# Convergence of the iterative complement with the scaled Schrödinger equation

The iterative complement method improves a trial function by adding a multiple of its own residual, weighted by a function $g$ of the electron coordinates. This page proves in two ways that such a step cannot raise the energy and that a fixed point solves the Schrödinger equation. It then constructs a weight for Li⁺ that keeps the integrals finite at every step.

## Conventions and premises

We use Hartree atomic units, a fixed point nucleus of charge $Z$, and the nonrelativistic two-electron Hamiltonian

$$H=T+V,\qquad T=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right),\qquad V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}} .$$

Wave functions are real and symmetric under electron exchange (spin singlets). By Kato's theorem, $H$ is self-adjoint on the domain $D(H)$ of square-integrable functions with square-integrable first and second weak derivatives, and the smooth functions of compact support form a core. Dropping the repulsion leaves two hydrogen-like Hamiltonians, each bounded below by $-Z^2/2$, so $H\ge -Z^2$.

The **scaled Schrödinger equation** is $g(H-E)\psi=0$. Its left side supplies the correction to a trial function. For a normalised $\psi_n$, define the energy, the residual and the complement function by

$$E_n=\langle\psi_n|H|\psi_n\rangle,\qquad R_n=(H-E_n)\psi_n,\qquad \chi_n=gR_n .$$

One step of the iteration is

$$\psi_{n+1}\propto\psi_n+C_n\chi_n=\left[1+C_n\,g\,(H-E_n)\right]\psi_n , \tag{1}$$

followed by normalisation. We write $\mathcal E(C)$ for the Rayleigh quotient of $\psi_n+C\chi_n$ and $\Delta_n=E_n-E_{n+1}$ for the gain. There are three premises.

- **P1.** The weight $g$ is real, symmetric under exchange, and positive almost everywhere.
- **P2.** Every $\psi_n$ and every $\chi_n$ lies in $D(H)$.
- **P3.** $C_n$ minimises $\mathcal E(C)$ over the real line closed by one point $C=\infty$, which stands for the function $\chi_n$ itself. If $\chi_n=0$, we set $C_n=0$.

Within a single step we drop the index $n$. By P2, the four numbers

$$a=\langle R|\chi\rangle=\int gR^2\,d\tau,\qquad b=\langle\chi|H-E|\chi\rangle,\qquad p=\langle\psi|\chi\rangle,\qquad q=\langle\chi|\chi\rangle \tag{2}$$

are finite. The definition of $E$ gives $\langle\psi|R\rangle=0$. By P1, $a>0$ unless $R=0$ almost everywhere. If $\chi$ were a multiple of $\psi$, then $a$ would be a multiple of $\langle R|\psi\rangle$ and would vanish. For $R\neq0$, therefore, $\psi$ and $\chi$ are linearly independent, and the Cauchy–Schwarz inequality is strict: $q>p^2$.

## The theorem

Under P1–P3 the following statements hold.

1. **Descent.** $E_{n+1}\le E_n$, and the energies converge to a limit $E_\infty\ge-Z^2$.
2. **Slope.** The derivative of the energy at $C=0$ is
$$\mathcal E'(0)=2a_n=2\langle\psi_n|(H-E_n)\,g\,(H-E_n)|\psi_n\rangle ,$$
where the outer factor $H-E_n$ acts to the left.
3. **Fixed points.** The conditions $E_{n+1}=E_n$, $\psi_{n+1}=\pm\psi_n$ and $H\psi_n=E_n\psi_n$ are equivalent.
4. **Residual.** If there are positive constants $B$ and $Q$ with $b_n\le B$ and $q_n\le Q$ for all $n$, then $a_n\to0$.

## Route 1: calculus along the line of trial functions

This route treats the energy as a function of one real variable and uses its derivative.

### The energy as a function of C

Since $H$ is symmetric and the functions are real, the two cross terms in the expectation value of $H-E$ are equal:

$$\langle\psi+C\chi|H-E|\psi+C\chi\rangle=\langle\psi|R\rangle+2C\langle R|\chi\rangle+C^2b=2aC+bC^2 .$$

The squared norm is $N(C)=1+2pC+qC^2$. It is positive for every $C$, because $\chi$ is either zero or independent of $\psi$. Hence

$$\mathcal E(C)=E+\frac{2aC+bC^2}{N(C)} . \tag{3}$$

In the quotient rule the cubic terms cancel, as do the terms in $apC$, leaving

$$\mathcal E'(C)=\frac{2\left[a+bC+(bp-aq)C^2\right]}{N(C)^2} . \tag{4}$$

Setting $C=0$ gives $\mathcal E'(0)=2a$, which is statement 2.

### Descent and fixed points

For $\chi\ne0$, the function (3) tends to $E+b/q$ at both ends of the line. It is therefore continuous on the closed line and attains its minimum. The value $C=0$ competes in the minimisation and gives $\mathcal E(0)=E_n$, so $E_{n+1}\le E_n$. A non-increasing sequence bounded below by $-Z^2$ converges. This proves statement 1 and shows that $\Delta_n\to0$.

Suppose $E_{n+1}=E_n$. Then $C=0$ is an interior minimum of a differentiable function, so $\mathcal E'(0)=0$ and

$$\int gR^2\,d\tau=0 .$$

The integrand is non-negative and thus vanishes almost everywhere. Dividing by $g$ gives $R=0$, that is, $H\psi=E\psi$. In turn, $R=0$ gives $\chi=0$ and $\psi_{n+1}=\pm\psi_n$, which implies $E_{n+1}=E_n$. The chain of implications is closed, and statement 3 follows.

### The optimal coefficient

For $R\ne0$, the quadratic in (4) has the positive discriminant

$$D=b^2-4a(bp-aq)=(b-2ap)^2+4a^2(q-p^2) .$$

The derivative changes from negative to positive at the root where $b+2(bp-aq)C=+\sqrt D$. Rationalising that root gives

$$C_*=-\frac{2a}{b+\sqrt D} . \tag{5}$$

If $bp\ne aq$, the other root is a maximum and $\mathcal E'$ has the same sign at both ends of the line, so (5) is the global minimum. If $bp=aq$ and $b>0$, the single root $-a/b$ is the minimum and agrees with (5). If $bp=aq$ and $b<0$, the single root is a maximum, the denominator of (5) vanishes, and the minimum lies at $C=\infty$.

### The residual

For any $\epsilon>0$, P3 gives $\mathcal E(-\epsilon)\ge E_n-\Delta_n$. We insert (3), multiply by $N(-\epsilon)$, and use the triangle inequality $N(-\epsilon)\le(1+\epsilon\sqrt Q)^2$:

$$2a_n\epsilon\le B\epsilon^2+\Delta_n\left(1+\epsilon\sqrt Q\right)^2 .$$

At fixed $\epsilon$ the last term tends to zero, so $\limsup a_n\le B\epsilon/2$. Since $\epsilon$ is arbitrary, $a_n\to0$. This is statement 4.

## Route 2: the spectrum of the projected Hamiltonian

This route diagonalises $H$ in the plane spanned by $\psi$ and $\chi$. The gain comes from an eigenvalue, and no stationarity condition is used.

### The projected matrix

If $R=0$, then $\chi=0$, the function does not change, and both sides of the slope formula are zero. Now let $R\neq0$, so that $a>0$. Gram–Schmidt orthogonalisation gives the unit vector

$$\eta=\frac{\chi-p\psi}{\sigma},\qquad \sigma=\sqrt{q-p^2}>0 .$$

In the orthonormal basis $(\psi,\eta)$, the operator $H-E$ projects to

$$h=\begin{pmatrix}0&v\\ v&d\end{pmatrix},\qquad v=\langle R|\eta\rangle=\frac a\sigma,\qquad d=\langle\eta|H-E|\eta\rangle=\frac{b-2pa}{\sigma^2} . \tag{6}$$

Its determinant is $-v^2<0$. One eigenvalue is therefore negative and the other positive, whatever the sign of $d$:

$$\lambda_\pm=\frac d2\pm W,\qquad W=\sqrt{\frac{d^2}{4}+v^2} .$$

Define an angle $\beta$ between $0$ and $\pi/2$ by $\cos2\beta=d/(2W)$ and $\sin2\beta=v/W$. Then

$$h=\frac d2\begin{pmatrix}1&0\\0&1\end{pmatrix}+W\begin{pmatrix}-\cos2\beta&\sin2\beta\\ \sin2\beta&\cos2\beta\end{pmatrix}.$$

The last matrix is a reflection. It reverses $(\cos\beta,-\sin\beta)$ and preserves $(\sin\beta,\cos\beta)$, so these are the eigenvectors of $h$ for $\lambda_-$ and $\lambda_+$ respectively.

### The step as a rotation

The trial function is $\psi+C\chi=(1+pC)\psi+C\sigma\eta$. It points along $\cos\theta\,\psi+\sin\theta\,\eta$, where

$$\tan\theta=\frac{C\sigma}{1+pC} . \tag{7}$$

As $C$ runs over the closed line, this direction runs once through all rays of the plane. Its components on the two eigenvectors are $\cos(\theta+\beta)$ and $\sin(\theta+\beta)$. By the spectral theorem, the energy is the mean of the eigenvalues weighted by the squared components:

$$\mathcal E=E+\lambda_-+2W\sin^2(\theta+\beta) . \tag{8}$$

The last term is non-negative and vanishes at $\theta=-\beta$. The gain and, from (7), the optimal coefficient are therefore

$$\Delta=-\lambda_-=\sqrt{\frac{d^2}{4}+v^2}-\frac d2,\qquad C_*=-\frac{\sin\beta}{\sigma\cos\beta+p\sin\beta} . \tag{9}$$

A vanishing denominator means $C_*=\infty$.

### The four statements

Since $v\neq0$, the gain in (9) is strictly positive. Every step thus falls into one of two cases. Either $R=0$ and neither the function nor the energy changes, or $R\ne0$ and the energy falls, so that the function changes too. This dichotomy is statement 3. Together with $H\ge-Z^2$ it gives statement 1 and $\Delta_n\to0$.

For the slope, (7) gives $\theta=\sigma C+O(C^2)$, and (8) gives $\mathcal E=E+2W\theta\sin2\beta+O(\theta^2)$. The coefficient of $C$ is $2W\sigma\sin2\beta=2v\sigma=2a$, which is statement 2.

Finally, $-\Delta$ satisfies the characteristic equation of $h$, so $\Delta(\Delta+d)=v^2$. Multiplying by $\sigma^2$ and inserting (6) gives $(q-p^2)\Delta^2+(b-2pa)\Delta=a^2$, or

$$(a+p\Delta)^2=\Delta\,(b+q\Delta) .$$

With $b_n\le B$ and $p_n^2\le q_n\le Q$, it follows that

$$a_n\le\sqrt{\Delta_n(B+Q\Delta_n)}+\Delta_n\sqrt Q\;\longrightarrow\;0 .$$

This is statement 4.

## Corollary: limits of the iteration are eigenfunctions

Add to the premises of statement 4 that $1/g$ is locally integrable and that a subsequence of the $\psi_n$ converges in norm to $\psi_\infty$. For any smooth $\varphi$ of compact support, the Cauchy–Schwarz inequality gives

$$\left|\langle(H-E_n)\varphi|\psi_n\rangle\right|=\left|\langle\varphi|R_n\rangle\right|\le\left(\int\frac{\varphi^2}{g}\,d\tau\right)^{1/2}\sqrt{a_n}\;\longrightarrow\;0 .$$

Along the subsequence this becomes $\langle(H-E_\infty)\varphi|\psi_\infty\rangle=0$. The functions $\varphi$ form a core of the self-adjoint operator $H$, so $\psi_\infty$ lies in $D(H)$ and $H\psi_\infty=E_\infty\psi_\infty$. As a limit of normalised functions, $\psi_\infty$ has norm one.

## Application to Li⁺

### Coordinates and starting function

For Li⁺ the nuclear charge is $Z$ = 3. We use the Hylleraas coordinates $s=r_1+r_2$, $t=r_1-r_2$, $u=r_{12}$, and the length

$$\ell=\frac{r_1r_2}{r_1+r_2}=\frac{s^2-t^2}{4s},\qquad\text{so that}\qquad V=-\frac Z\ell+\frac1u .$$

The chain rule turns the kinetic energy into

$$\begin{aligned}u(s^2-t^2)\,T={}&-u(s^2-t^2)\left(\partial_s^2+\partial_t^2+\partial_u^2\right)-2s(u^2-t^2)\,\partial_s\partial_u-2t(s^2-u^2)\,\partial_t\partial_u\\&-4su\,\partial_s+4tu\,\partial_t-2(s^2-t^2)\,\partial_u .\end{aligned} \tag{10}$$

With $x=u/s$ and $y=t/s$, the volume element for integrands even in $t$ is $d\tau=2\pi^2s^5x(1-y^2)\,ds\,dx\,dy$, on $0\le y\le x\le1$.

We start from $\psi_0\propto e^{-\zeta s}$ and write $\langle\cdots\rangle_0$ for an average over $\psi_0^2$. Integrating over $s$ and then over $x$ gives, for integers $i,j\ge-1$,

$$M_{i,j}=\langle\ell^iu^j\rangle_0=\frac{15}{4}\,\frac{(5+i+j)!}{5!\,(2\zeta)^{i+j}\,4^i\,(j+2)}\int_0^1(1-y^2)^{i+1}\left(1-y^{j+2}\right)dy . \tag{11}$$

In particular, $M_{-1,0}=2\zeta$ and $M_{0,-1}=5\zeta/8$. Equation (10) gives

$$\frac{H\psi_0}{\psi_0}=-\zeta^2+\frac{\zeta-Z}{\ell}+\frac1u ,$$

whose average is $\zeta^2-2Z\zeta+5\zeta/8$. We take the minimising exponent $\zeta=Z-\kappa$, with $\kappa=5/16$. Then

$$E_0=-\zeta^2,\qquad R_0=\left(\frac1u-\frac\kappa\ell\right)\psi_0 .$$

### The sum of the two lengths violates P2

The length $\ell$ vanishes when an electron reaches the nucleus, and $u$ vanishes when the electrons meet. Their sum, $g=r_1r_2/(r_1+r_2)+r_{12}$, satisfies P1, but it equals $\ell$ at $u=0$ and $u$ at $\ell=0$. The Coulomb singularities therefore survive in the complement function:

$$(\ell+u)R_0=\left(\frac\ell u+1-\kappa-\frac{\kappa u}{\ell}\right)\psi_0 .$$

Near $u=0$ its squared gradient behaves as $\ell^2\psi_0^2/u^4$, and the radial measure of the relative coordinate is $u^2\,du$. The integral $\int du/u^2$ diverges at zero, so $\psi_0+C\chi_0$ has infinite kinetic energy for every $C\ne0$. With this weight, (1) offers no step of finite kinetic energy away from $\psi_0$, although $R_0\neq0$.

### The product satisfies P2 at every step

The product

$$g=\ell u=\frac{r_1r_2}{r_1+r_2}\,r_{12}=\frac{u(s^2-t^2)}{4s} \tag{12}$$

satisfies P1 and vanishes linearly at each two-particle coalescence. Its reciprocal, $4/[s^2x(1-y^2)]$, is locally integrable against $d\tau$, as the corollary requires.

Let $\mathcal K$ be the set of finite sums of terms $s^iu^jt^{2m}e^{-\zeta s}$, with integers $j,m\ge0$ and total degree $i+j+2m\ge0$. The power $i$ may be negative.

**The operator $g(H-E)$ maps $\mathcal K$ into itself.** Multiplication by $g$ or by $gV=\ell-Zu$ raises the degree and creates no negative power of $u$ or $t$. The operator $gT$ is the right side of (10) divided by $4s$. Its coefficients are polynomials divided by $s$, of degree two for second derivatives and degree one for first derivatives. They restore the degree that differentiation removes, and every term preserves evenness in $t$.

**The set $\mathcal K$ lies in $D(H)$.** We have $|t|\le u\le s$. The Cartesian gradients of $s$, $t$ and $u$ are bounded, and their second derivatives are bounded by a constant times $1/\ell+1/u$. Up to a polynomial in $s$ times $e^{-\zeta s}$, the first derivatives of a function in $\mathcal K$ are thus bounded by $1/s$, and the second derivatives by $(1/\ell+1/u)/s$.

The squares of these bounds are integrable. At a two-particle coalescence with separation $r$, the factor $r^{-2}$ meets the measure $r^2\,dr$. At the three-particle coalescence, $s^{-4}$ meets $s^5\,ds$. The same bounds make the surface terms around the coalescences vanish, so these derivatives are also the weak derivatives.

Since $\psi_0\in\mathcal K$, induction puts every $\psi_n$ and $\chi_n$ in $\mathcal K$. With the weight (12), all four integrals in (2) are finite at every step.

### The first step

With (12), the complement function is $\chi_0=f\psi_0$, where $f=\ell-\kappa u$. Three of the integrals follow directly from (11):

$$a=M_{1,-1}-2\kappa+\kappa^2M_{-1,1},\qquad p=M_{1,0}-\kappa M_{0,1},\qquad q=M_{2,0}-2\kappa M_{1,1}+\kappa^2M_{0,2} .$$

For $b$, let $\nabla$ be the gradient in all six coordinates. The product rule gives $(H-E_0)f\psi_0=fR_0-\nabla\cdot(\psi_0^2\nabla f)/(2\psi_0)$. We multiply by $f\psi_0$, use $R_0=f\psi_0/(\ell u)$, and integrate by parts:

$$b=\left\langle\frac{f^3}{\ell u}\right\rangle_0+\tfrac12\left\langle|\nabla f|^2\right\rangle_0 .$$

With $\partial_sf=(1+y^2)/4$, $\partial_tf=-y/2$ and $\partial_uf=-\kappa$, the chain rule gives

$$\tfrac12|\nabla f|^2=\frac{1+6y^2+y^4}{16}+\kappa^2-\kappa\,\frac{(x^2-y^2)(1+y^2)-2y^2(1-x^2)}{2x(1-y^2)} .$$

Averaging with the normalised weight $\tfrac{15}{4}x(1-y^2)$ gives $5/42$, $\kappa^2$ and $-\kappa/4$ for the three terms. Hence

$$b=M_{2,-1}-3\kappa M_{1,0}+3\kappa^2M_{0,1}-\kappa^3M_{-1,2}+\frac5{42}+\kappa^2-\frac\kappa4 .$$

For Li⁺, $\zeta$ = 2.6875 and $E_0$ = -7.22266 hartree. In atomic units the integrals are $a$ = 0.08496, $b$ = 0.1375, $p$ = −0.01516 and $q$ = 0.01075. Route 2 converts them to $\sigma$ = 0.1026, $v$ = 0.8284, $d$ = 13.31 and $\beta$ = 0.06190 rad.

| Quantity (atomic units) | Route 1, from (3)–(5) | Route 2, from (6)–(9) |
|---|---|---|
| Slope at $C=0$ | 0.1699 | 0.1699 |
| Coefficient $C_0$ | −0.6098 | −0.6098 |
| Gain $\Delta_0$ | 0.05134 | 0.05134 |
| Energy $E_1$ | -7.27399 | -7.27399 |

The new function is $\psi_1\propto[1+C_0(\ell-\kappa u)]e^{-\zeta s}$. It contains $r_{12}$ explicitly, with the positive coefficient $-\kappa C_0$ = 0.191.

As $u\to0$ at fixed $s$, the terms $-(2/u)\partial_u$ and $1/u$ of $H$ give $R_1$ a singular part proportional to $[1+C_0(\ell+2\kappa)]e^{-\zeta s}/u$. The bracket varies with $\ell$ and so cannot vanish identically. Therefore $R_1\ne0$, and statements 1 and 3 give $E_2<E_1$.

Which coefficients lower the energy in the first step, and by how much? The plot shows $\mathcal E(C)$ for $\psi_0+C\chi_0$ with the weight (12), $Z$ = 3 and $\zeta$ = 2.6875, calculated from (3) and from (8). The two curves coincide: the energy lies below $E_0$ for every $C$ between $-2a/b$ = −1.236 and zero, and it reaches its minimum, 0.05134 hartree below $E_0$, at $C_0$ = −0.6098.

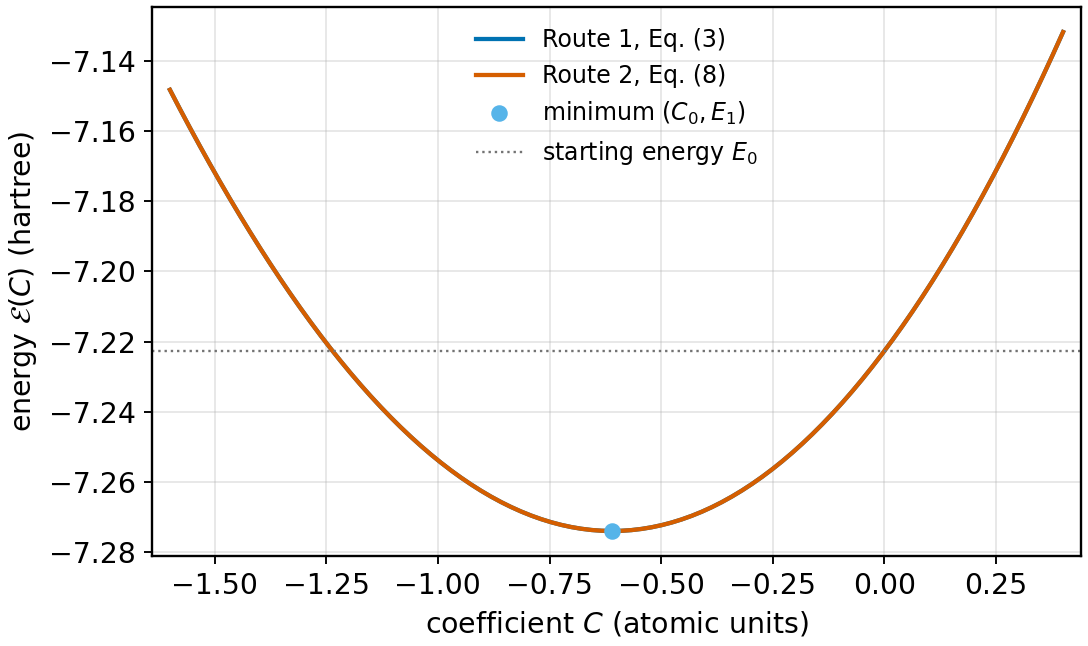

## What each route assumes

**Both routes** use the symmetry of $H$ to identify the coupling $\langle\psi|H-E|\chi\rangle$ with $\int gR^2\,d\tau$. Both use P1 to pass from $a=0$ to $R=0$, P2 to make the integrals finite, and the lower bound on $H$ to obtain $\Delta_n\to0$. The weight $\ell+u$ shows that P2 does not follow from P1.

**Route 1** assumes that $\mathcal E$ is differentiable at $C=0$, which (3) guarantees once $b$ and $q$ are finite, and that $C$ may take either sign there. It needs no orthogonal basis and no eigenvalue problem. Its descent argument also covers coefficients that are not optimal. By (3), for $R\ne0$ the energy falls for every $C$ between $-2a/b$ and $0$ when $b>0$, and for every negative $C$ when $b\le0$. Its proofs of statements 3 and 4 use P3 to compare the chosen coefficient with competitors near zero.

**Route 2** assumes a two-dimensional trial space, so it treats $R=0$ separately. It uses the spectral theorem for real symmetric matrices, and it needs the minimisation to reach every ray of the plane, including $C=\infty$. Its bound carries over to any finite-dimensional subspace of $D(H)$ containing $\psi$ and $\chi$, such as the space in which $\ell\psi_0$ and $u\psi_0$ have separate coefficients. The minimum over such a space lies at or below $E+\lambda_-$, so the gain is at least that in (9), and a step without gain still implies $H\psi=E\psi$.

**Neither route** selects the ground state, because by statement 3 every eigenfunction is a fixed point of (1). For Li⁺ with the weight (12), P1 and P2 have been proved, so statements 1–3 hold at every variational step. The bounds $B$ and $Q$ in statement 4 and the convergent subsequence in the corollary are additional premises.